# Ramping the frequency of a flux-tunable Nb resonator

## Problem

Model one mode of a flux-tunable Nb superconducting resonator as an isolated, lossless, linear LC circuit. Its node flux $\varphi$ and charge $q$ obey $[\varphi,q]=i\hbar$, and

$$H=\frac{q^2}{2C}+\frac12C\omega(t)^2\varphi^2,\qquad \omega^2=\frac1{LC}.$$

This is an oscillator with mass $C$, position $\varphi$ and momentum $q$. A control flux $\Phi$ acts through the assumed law $L=L_0/\cos(\pi\Phi/\Phi_0)$, with $\Phi_0=h/2e$ and $0\le\Phi<\Phi_0/2$. The assumed model parameters are $C$ = 400 fF and the zero-flux frequency $\omega_i/2\pi$ = 6 GHz.

The resonator starts in its ground state and is tuned to $\omega_f/2\pi$ = 4 GHz in a time $T$ = 1 ns. With $s=t/T$, two ramps are available:

- **Ramp A:** $\omega=\omega_i+(\omega_f-\omega_i)\left[s-\sin(2\pi s)/2\pi\right]$, whose slope vanishes at both ends.
- **Ramp B:** $1/\omega=(1-s)/\omega_i+s/\omega_f$, whose slope switches on and off abruptly.

Find $L_0$ and the final flux. Then find the population $P_2$ of level 2 and the energy above the instantaneous ground level, halfway through ramp A and after each ramp.

## Solution

### 1. Which levels couple

Define the instantaneous lowering operator

$$a=\sqrt{\frac{C\omega}{2\hbar}}\left(\varphi+\frac{iq}{C\omega}\right).$$

Then $H=\hbar\omega(a^\dagger a+\tfrac12)$, with eigenstates $|n\rangle$ and energies $E_n=\hbar\omega(n+\tfrac12)$. The amplitudes $c_n$ in this moving basis obey

$$\dot c_m=-\frac{iE_m}{\hbar}c_m-\sum_n\langle m|\partial_t n\rangle c_n .$$

Choosing real eigenfunctions makes $\langle n|\partial_t n\rangle=0$. Differentiating the eigenvalue equation gives $\langle m|\partial_t n\rangle=\langle m|\partial_tH|n\rangle/(E_n-E_m)$ for $m\ne n$. Since $\partial_tH=\tfrac12\hbar\dot\omega(a+a^\dagger)^2$, level $n$ couples only to $n\pm2$:

$$\langle n+2|\partial_t n\rangle=-\frac{\dot\omega}{4\omega}\sqrt{(n+1)(n+2)} .$$

### 2. Mean energy from a classical solution

The Heisenberg equations are linear, so $\varphi(t)=\sqrt{\hbar/2C\omega_i}\,(za_0+z^*a_0^\dagger)$ and $q=C\dot\varphi$. Here $a_0=a(0)$, and $z$ solves the classical equation

$$\ddot z+\omega^2z=0,\qquad z(0)=1,\quad \dot z(0)=-i\omega_i .$$

Substitution gives $a(t)=ua_0+va_0^\dagger$, with

$$u=\frac{\omega z+i\dot z}{2\sqrt{\omega\omega_i}},\qquad v^*=\frac{\omega z-i\dot z}{2\sqrt{\omega\omega_i}} .\tag{1}$$

The commutator $[a,a^\dagger]=1$ requires $|u|^2-|v|^2=1$. Starting from level $n$, $\langle a^\dagger a\rangle=n|u|^2+(n+1)|v|^2$, so

$$\langle H\rangle=Q\,\hbar\omega\left(n+\tfrac12\right),\qquad Q=\frac{|\dot z|^2+\omega^2|z|^2}{2\omega\omega_i}=1+2|v|^2\ge1 .\tag{2}$$

The Husimi factor $Q$ is independent of $n$. For $n=0$ the excess energy is $\Delta E=(Q-1)\hbar\omega/2$.

### 3. Population of level 2

The initial ground state is annihilated by $a_0=u^*a-va^\dagger$. In the Schrödinger picture this condition reads $u^*\sqrt{n+1}\,c_{n+1}=v\sqrt n\,c_{n-1}$. The odd amplitudes therefore vanish, and the populations $P_n=|c_n|^2$ satisfy

$$P_{2k}=P_0\binom{2k}{k}\left|\frac{v}{2u}\right|^{2k}.$$

The binomial series sums to $P_0(1-|v/u|^2)^{-1/2}=P_0|u|$, which must equal 1. Hence

$$P_2=\frac{|v|^2}{2(1+|v|^2)^{3/2}} .\tag{3}$$

### 4. The slow limit

Introduce the phase $\theta=\int_0^t\omega\,dt'$ and the dimensionless rate $\epsilon=\dot\omega/\omega^2$. Differentiating (1) gives

$$\frac{du}{d\theta}=-iu+\frac\epsilon2v^*,\qquad \frac{dv^*}{d\theta}=iv^*+\frac\epsilon2u ,\tag{4}$$

with $u(0)=1$ and $v(0)=0$. To first order in $\epsilon$, $u=e^{-i\theta}$ and

$$v=\frac{e^{-i\theta}}2\int_0^\theta\epsilon\,e^{2i\theta'}d\theta'=\frac{\epsilon(t)e^{i\theta}-\epsilon(0)e^{-i\theta}}{4i}+O(T^{-2}).\tag{5}$$

The last form follows from integration by parts. For a fixed shape that is smooth within the ramp, $\epsilon\propto1/T$ and each $\theta$-derivative adds a factor $1/T$, so a second integration by parts gives the stated order of the remainder.

For a slow ramp that starts with zero slope, $|v|^2=\epsilon^2/16$ at leading order. Equations (2) and (3) then give

$$\boxed{P_2=\frac{\dot\omega^2}{32\,\omega^4},\qquad Q-1=\frac{\dot\omega^2}{8\,\omega^4}}\tag{6}$$

### 5. Numbers

**Circuit.** With $\omega_i$ = 37.7 rad/ns, $L_0=1/(\omega_i^2C)$ = 1.76 nH. Reaching $\omega_f$ = 25.1 rad/ns takes $\Phi/\Phi_0=\arccos(\omega_f^2/\omega_i^2)/\pi$ = 0.353.

**Ramp A.** At the midpoint, $\omega$ = 31.4 rad/ns and $\dot\omega=2(\omega_f-\omega_i)/T$ = −25.1 rad/ns². Thus $\epsilon$ = −0.0255, and (6) gives $P_2$ = 2.03 × 10⁻⁵. Numerical evaluation of the integral in (5), with $P_2=|v|^2/2$, gives 2.04 × 10⁻⁵. At $t=T$, expression (6) vanishes, and the same integral leaves $P_2$ = 2.0 × 10⁻⁹.

**Ramp B.** Here $\epsilon=(1/\omega_i-1/\omega_f)/T$ = −0.0133 is constant, so the zero-slope premise of (6) does not hold. Differentiating (4) once more gives $d^2v^*/d\theta^2=-\kappa^2v^*$ with $\kappa^2=1-\epsilon^2/4$. The initial conditions select

$$v=\frac{\epsilon}{2\kappa}\sin\kappa\theta .$$

Since $d\theta=d\omega/(\epsilon\omega)$, the final phase is $\theta=\ln(\omega_f/\omega_i)/\epsilon$ = 30.57 rad. This gives $|v|^2$ = 2.46 × 10⁻⁵ for use in (2) and (3).

| Case | $P_2$ | $Q-1$ | $\Delta E$ (eV) |
|---|---|---|---|
| Ramp A, midpoint, from (6) | 2.03 × 10⁻⁵ | 8.11 × 10⁻⁵ | 8.38 × 10⁻¹⁰ |
| Ramp A, end, from the integral in (5) | 2.0 × 10⁻⁹ | 8.1 × 10⁻⁹ | 6.7 × 10⁻¹⁴ |
| Ramp B, end | 1.23 × 10⁻⁵ | 4.92 × 10⁻⁵ | 4.07 × 10⁻¹⁰ |

After the ramp $\epsilon=0$, so by (4) $|v|$ keeps its final value. Ramp A reaches a larger $|\epsilon|$ than ramp B, yet its final $P_2$ is smaller by a factor of 6100. Equation (5) gives the reason: at leading order, the excitation left behind is set by $\epsilon$ at the two ends and the phase $\theta$ accumulated between them, and it vanishes at this order when both end slopes are zero, as in ramp A.

Compared with the $P_2$ = 1.23 × 10⁻⁵ that ramp B leaves behind (horizontal line), ramp A puts more population in level 2 near its midpoint but returns almost all of it to the ground state. The curves show $P_2$ during ramp A, from 6 to 4 GHz in $T$ = 1 ns, calculated from the integral in (5) and from the slow limit (6). They nearly coincide: the population follows the instantaneous value of $\epsilon^2/32$ and falls away as the slope goes to zero.

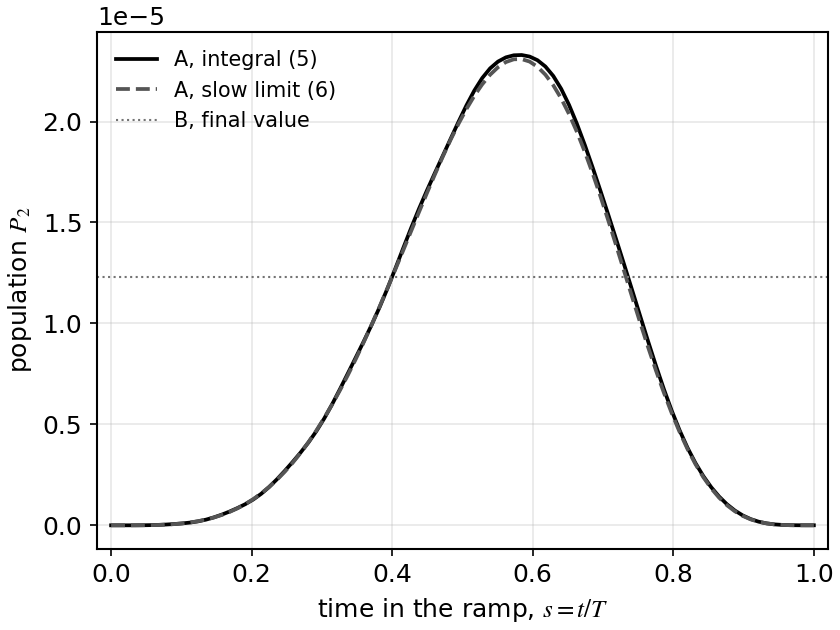

